Saturation of titanium isopropoxide on random hydroxyls: hydroxyl density and exclusion distance from uptake data

1. Model

The ligand exchange is taken to be

≡Si–OH + Ti(OiPr)₄ → ≡Si–O–Ti(OiPr)₃ + iPrOH,

with iPr for isopropyl. Premises:

(i) The surface is an unbounded plane. The hydroxyls are immobile and form a homogeneous Poisson point process of density s.

(ii) A bound precursor consumes one hydroxyl and has its centre at that hydroxyl's position. It neither moves nor desorbs. The alcohol leaves without reacting.

(iii) Each hydroxyl meets precursor molecules at the instants of a Poisson process in time t. The rate k(t) is common to all hydroxyls, and the processes are independent of each other and of the positions. The dose is E = ∫₀ᵗ k(t′) dt′. Saturation means E → ∞.

(iv) An encounter with an unreacted hydroxyl leads to binding if no bound centre lies within distance d. Otherwise it changes nothing.

Convention: d is the least distance between centres. Discs of diameter d around the centres do not overlap, and each centre excludes others from a disc of radius d and area πd². The saturated density of centres is n. The unknown parameters are s and d.

2. Problem

Silica preheated to 700 °C is divided into two samples. Sample A is used as it is. In sample B each hydroxyl is first capped, independently and with the same unknown probability, by a group that excludes no precursor. Independent thinning of a Poisson process gives a Poisson process, so B obeys (i) with a lower s. Both samples are then saturated with Ti(OiPr)₄.

Three quantities are read: the specific area S, the titanium loading L per mass of bare silica, and the fraction u of the hydroxyls present just before the dose that remain after it. The values are made for the exercise.

Both samples: S = 215 m²/g
Sample A: L = 0.144 mol/kg, u = 0.46
Sample B: L = 0.066 mol/kg, u = 0.20

The relative standard error is ε_S = 0.02 for S and ε_L = 0.02 for each L. The absolute standard error of each u is σ_u = 0.01. The five errors are independent.

Find s and d for each sample, with their errors, and compare the two values of d. This needs n as a function of s and d, which is derived first.

3. Equivalence with interrupted continuum adsorption

Define continuum random sequential adsorption (RSA) as follows. Attempts are the points (r, τ) of a Poisson process of unit intensity, with r in the plane and τ > 0. Thus τ counts attempts per unit area. Attempts are taken in order of increasing τ, and one is accepted unless an earlier accepted one lies within d. Let ρ(τ) be the density accepted up to τ.

Step 1. The first encounter decides. At its first encounter a hydroxyl either binds a precursor or is blocked by a bound centre. By (ii) that centre stays, so a blocked hydroxyl remains blocked. All later encounters can be deleted without changing the outcome.

Step 2. Let E₁ be the dose at the first encounter of a given hydroxyl. By (iii) the probability that E₁ exceeds E is exp(−E). Give the hydroxyl the mark

τ = s[1 − exp(−E₁)].

The marks are independent and uniform on (0, s), and they increase with the time of first encounter.

Step 3. By the marking theorem, a Poisson process of density s with independent marks of probability density 1/s is a Poisson process in (r, τ). Its intensity is s·(1/s) = 1 on 0 < τ < s. This is the attempt process of continuum RSA, cut off at τ = s.

Step 4. By (iv) the marked hydroxyls are accepted in order of increasing τ by the rule of RSA. The rule is well defined on the unbounded plane. Start from one hydroxyl and count the sequences of j steps, each to a hydroxyl within d that has a smaller mark. Their mean number is at most (πd²s)ʲ/j!, which tends to zero as j grows. With probability one, the fate of a hydroxyl is therefore fixed by finitely many others.

The same rule acts on the same random input, so the two patterns of centres have the same distribution. In particular

n = ρ(s).  (1)

The saturated density on random hydroxyls equals the density of continuum RSA after s attempts per unit area. At finite dose the hydroxyls met so far are those with marks below s[1 − exp(−E)], so

n(E) = ρ(s[1 − exp(−E)]).  (2)

Since d is the single length in RSA, πd²ρ is a function f of πd²τ. With (1),

x = πd²s,  πd²n = f(x),  n/s = g(x) = f(x)/x.  (3)

Here x is the mean number of other hydroxyls within d of a given one, and g is the fraction of hydroxyls that react.

4. Expansion at low hydroxyl density

By (1), f can be computed in the continuum process, with x as its time. Measure areas in units of πd², so that dμ = d²r/(πd²) and an exclusion disc has measure 1.

For a finite set of points X let U(X) be the union of the exclusion discs around them, with measure |U(X)|. Call X free if U(X) holds no centre, and let Φ(X; x) be the probability of this. A free X ceases to be free when an attempt falls at a point r of U(X) that is itself free. Hence

∂Φ(X; x)/∂x = −∫ Φ(X ∪ {r}; x) dμ(r), over r in U(X),  (4)

with Φ(X; 0) = 1. An attempt is accepted if its point is free, so f′(x) = Φ({r₀}; x) for any fixed point r₀.

Call r₀, r₁, …, rⱼ a chain if each point after r₀ lies within d of at least one earlier point. Let Pⱼ(x) be the integral of Φ({r₀, …, rⱼ}; x) over all chains, with r₀ fixed, and let mⱼ = Pⱼ(0) be the measure of the chains. Then P₀ = f′, and (4) gives Pⱼ′ = −Pⱼ₊₁. Therefore

f′ = P₀,  f″ = −P₁,  f‴ = P₂,  f⁗ = −P₃,  0 ≤ Pⱼ ≤ mⱼ.  (5)

The first two measures are m₀ = m₁ = 1. Two exclusion discs with centres ξd apart overlap in a lens of measure

ω(ξ) = (2/π)[arccos(ξ/2) − (ξ/2)√(1 − ξ²/4)],  0 ≤ ξ ≤ 2.

Their union has measure 2 − ω, and dμ = 2ξ dξ after integration over the angle. Substituting ξ = 2 cos φ turns ω into (2φ − sin 2φ)/π and 2ξ dξ into −4 sin 2φ dφ. This gives

T = ∫₀¹ 2ξ ω dξ = 1 − 3√3/(4π),
m₂ = 2 − T = 1 + 3√3/(4π) = 1.413.  (6)

T is the probability that two points placed uniformly in one exclusion disc lie within d of each other.

Taylor's theorem with the Lagrange remainder, applied with (5) and f(0) = 0, gives

g(x) = 1 − x/2 + R,  0 ≤ R ≤ m₂x²/6,  (7)

and one order further R = m₂x²/6 + O(x³). In the original variables,

n = s[1 − πd²s/2 + O((d²s)²)].  (8)

Check by counting on the hydroxyls themselves. Per hydroxyl there are x/2 pairs closer than d, x²T/6 triples with all three distances below d, and x²(1 − T)/2 triples with two such distances. A close pair binds one precursor and so does a triple of the first kind. A triple of the second kind binds one if its middle member is met first and two otherwise, 5/3 on average. Inclusion and exclusion over subsets gives the weights 1 − 2 = −1 for the pair, 1 − 3 + 3 = 1 for the first triple and 5/3 − 4 + 3 = 2/3 for the second. The sum is 1 − x/2 + [T/6 + (1 − T)/3]x², and the last bracket equals m₂/6.

5. Bounds at any density

The data do not say beforehand that x is small, so f is next enclosed between two curves.

A set X is free if no attempt at all has fallen in U(X). Hence Φ(X; x) ≥ exp(−x|U(X)|). The mean of |U| over the chains r₀, …, rⱼ is mⱼ₊₁/mⱼ. Jensen's inequality for the convex exponential then gives

Pⱼ(x) ≥ mⱼ exp(−x mⱼ₊₁/mⱼ).  (9)

Upper curve. For j = 1, (9) reads f″ ≤ −exp(−m₂x). Integrate twice from f(0) = 0 and f′(0) = 1:

f(x) ≤ f₊(x) = (1 − 1/m₂)x + [1 − exp(−m₂x)]/m₂².  (10)

Lower curve. For j = 2 an upper bound on m₃ is needed. Let eᵢⱼ be 1 if rᵢ and rⱼ lie within d (a link) and 0 otherwise. Then m₃ is the integral over r₁, r₂, r₃ of

e₀₁(e₀₂ + e₁₂ − e₀₂e₁₂)[1 − (1 − e₀₃)(1 − e₁₃)(1 − e₂₃)].

Multiplied out, this contains six trees, each with integral 1, and seven triangles with one further link, each with integral T. It also contains two rings of four links (integral Q), five rings with one diagonal (D), and one term with all six links (K). With the signs,

m₃ = 6 − 7T − 2Q + 5D − K.

In a ring, fix two opposite corners. The other two lie independently in the lens of those corners, so

Q = ∫₀² 2ξ ω² dξ = 1 − 16/(3π²),
D = ∫₀¹ 2ξ ω² dξ = 1 − √3/π − 5/(6π²).

The ring with both diagonals absent, e₀₁e₁₂e₂₃e₀₃(1 − e₀₂)(1 − e₁₃), is non-negative and has the integral Q − 2D + K. Thus K ≥ 2D − Q, and

m₃ ≤ M = 6 − 7T − Q + 3D = 1 + 9√3/(4π) + 17/(6π²) = 2.528.

Put b = M/m₂ = 1.788. Then (9) gives f‴ ≥ m₂ exp(−bx). Integrate three times, using also f″(0) = −1:

f(x) ≥ f₋(x) = x − x²/2 + (m₂/b³)[1 − bx + b²x²/2 − exp(−bx)].  (11)

Stopping one integration earlier gives f₋′ ≤ f′ ≤ f₊′. Both curves agree with f through the order x³, and

f₊ − f₋ = (M − m₂²)x⁴/24 + O(x⁵).  (12)

6. Inversion

By (ii) each bound titanium atom removes one hydroxyl, so n/s = 1 − u. With the Avogadro constant N_A and (3),

n = N_A L/S,  s = n/(1 − u),  g(x) = 1 − u,  d = √(x/(πs)).  (13)

The hydroxyl density follows from counting and needs no knowledge of f. The exclusion distance needs the root x.

Uniqueness. By (9) f″ < 0, and f(0) = 0, so g = f/x falls strictly from g(0) = 1. Discs of diameter d cannot cover more than the plane, so f ≤ 4 and g tends to zero. Each u between 0 and 1 therefore fixes one x.

Bracket. The curve f₊ is strictly concave, and so is f₋, because f₋″ = −1 + (m₂/b)[1 − exp(−bx)] and m₂ < b. Define x₋ and x₊ by

f₋(x₋)/x₋ = 1 − u,  f₊(x₊)/x₊ = 1 − u.  (14)

Each root is unique. The second exists for u < 1/m₂ = 0.707, which both samples satisfy. Since f₋ ≤ f ≤ f₊ and all three ratios fall with x, the root of (13) obeys x₋ ≤ x ≤ x₊. The corresponding distances obey d₋ ≤ d ≤ d₊.

Sample A:
n = 0.403 nm⁻², s = 0.747 nm⁻²
x₋ = 1.58, x₊ = 1.88
d₋ = 0.820 nm, d₊ = 0.895 nm

Sample B:
n = 0.185 nm⁻², s = 0.231 nm⁻²
x₋ = 0.493, x₊ = 0.499
d₋ = 0.824 nm, d₊ = 0.829 nm

The capping left a fraction 0.31 of the hydroxyls. The bracket of B lies inside that of A, so these bounds do not exclude one d for both samples.

First-order estimate. Dropping R in (7) gives x = 2u and

d₁ = √(2u/(πs)).  (15)

Since R ≥ 0, this is a lower bound on d. Its value is 0.626 nm for A and 0.742 nm for B, below d₋ in both cases.

The reacted fraction g = 1 − u is plotted against x = πd²s for the two bounds f₊/x and f₋/x, between which the true curve lies, and for the first-order line 1 − x/2. At the level of sample B, g = 0.80, the bounds almost coincide, while at that of sample A, g = 0.54, they have separated and leave x between 1.58 and 1.88. The first-order line runs below both bounds and so reaches each level at too small an x.

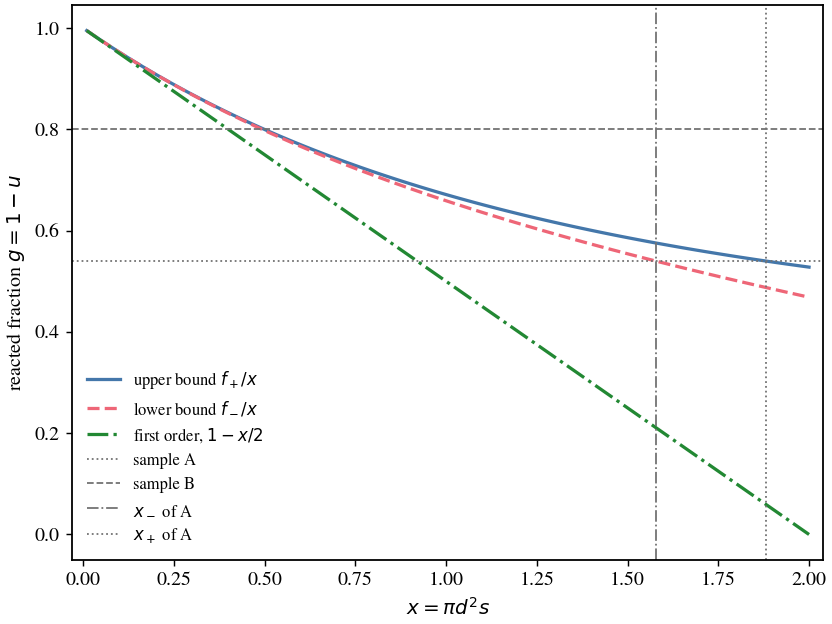

7. Propagation of errors

Work to first order in the errors of the data. From (13),

δ ln n = δ ln L − δ ln S,
δ ln s = δ ln L − δ ln S + δu/(1 − u).  (16)

Define the logarithmic slope η = x f′/f. Strict concavity gives η < 1. Since δ ln g = (η − 1) δ ln x and also δ ln g = −δu/(1 − u),

δ ln x = δu/[(1 − u)(1 − η)].

Insert this and (16) into δ ln d = (δ ln x − δ ln s)/2:

δ ln d = G δu − (δ ln L)/2 + (δ ln S)/2,
G = η/[2(1 − u)(1 − η)].  (17)

The errors are independent, so the variances add:

(σ_s/s)² = ε_L² + ε_S² + σ_u²/(1 − u)²,
(σ_d/d)² = G²σ_u² + (ε_L² + ε_S²)/4.  (18)

Both parameters come from the same readings, and (16) and (17) give their covariance:

cov(ln s, ln d) = Gσ_u²/(1 − u) − (ε_L² + ε_S²)/2.  (19)

For G > 0 an error in u moves s and d the same way. An error in L or S moves them in opposite ways.

The derivation holds equally with f₋ or f₊ in place of f. It is applied to each end of the bracket with that end's own curve.

Sample A: σ_s = 0.025 nm⁻²
Lower end: η = 0.470, G = 0.820, σ_d = 0.013 nm
Upper end: η = 0.634, G = 1.60, σ_d = 0.019 nm

Sample B: σ_s = 0.0071 nm⁻²
Lower end: η = 0.797, G = 2.45, σ_d = 0.023 nm
Upper end: η = 0.802, G = 2.54, σ_d = 0.024 nm

At the lower ends, the correlation coefficient of s and d is −0.45 for A and −0.11 for B. In B the reading of u supplies 75 % of the variance of d₋. The first-order estimate (15) for B lies 3.5 standard errors below d₋, so the terms beyond (8) matter at the precision of these data.

Comparison of the samples. The common area S cancels in the ratio of the two distances. By (17), the logarithm of that ratio has the variance (G_A² + G_B²)σ_u² + ε_L²/2, where the subscripts name the samples. At the lower ends, ln(d_A/d_B) = -0.005 with a standard error of 0.029.

Choice of hydroxyl density. For small x, (7) gives u = x/2 + O(x²) and 1 − η = x/2 + O(x²). Hence G tends to 1/x: with few hydroxyls, few are blocked, and the error of u is strongly amplified. The bracket behaves in the opposite way. Dividing (12) by x gives the gap between the two curves for g, whose slope tends to −1/2. Thus x₊ − x₋ = (M − m₂²)x³/12 to leading order, and

ln(d₊/d₋) = (M − m₂²)x²/24 + O(x³).  (20)

The two samples lie on opposite sides of this trade. In A the bracket is 0.075 nm wide, more than three times the standard error of either end. In B it is 0.005 nm wide, less than a third of the standard error of either end.

Bias from hydroxyls that take no part. Suppose that a random fraction z < u of the counted hydroxyls is never met by a precursor. By (2) an incomplete dose acts in this way, with z = exp(−E). The other hydroxyls form a Poisson process of density (1 − z)s, and their unreacted fraction is (u − z)/(1 − z). The correct analysis uses this fraction in place of u, with n unchanged. To first order δu = −(1 − u)z, and (17) gives the correction

δ ln d = −G(1 − u)z.  (21)

Ignoring z thus overestimates d. For the lower end of B, (21) reaches one standard error at z = 0.014, which corresponds to a dose E = 4.2.

8. Result and consequences

Under premises (i)–(iv), with random capping and z = 0, the data give the hydroxyl densities

s = (0.75 ± 0.03) nm⁻² for A,
s = (0.231 ± 0.007) nm⁻² for B.

The midpoint of the bracket of B, with the larger standard error of its two ends, gives the model's exclusion distance

d = (0.83 ± 0.02) nm.

By (1), saturation leaves the surface in the state of an unfinished continuum adsorption. A fraction f′(x) of the area is still farther than d from every centre, but contains no hydroxyl. Since f′ falls with x,

f₋′(x₊) ≤ f′(x) ≤ f₊′(x₋).

For the central values of sample A, this free fraction lies between 0.18 and 0.37.

From (3), ∂ ln n/∂ ln s = η at fixed d, and ∂ ln n/∂ ln d = −2(1 − η) at fixed s. With η = f′/(1 − u), the same bounds place η for sample A between 0.33 and 0.68. The saturated titanium density of the model therefore rises with the hydroxyl density less than proportionally, and falls with the exclusion distance more slowly than 1/d².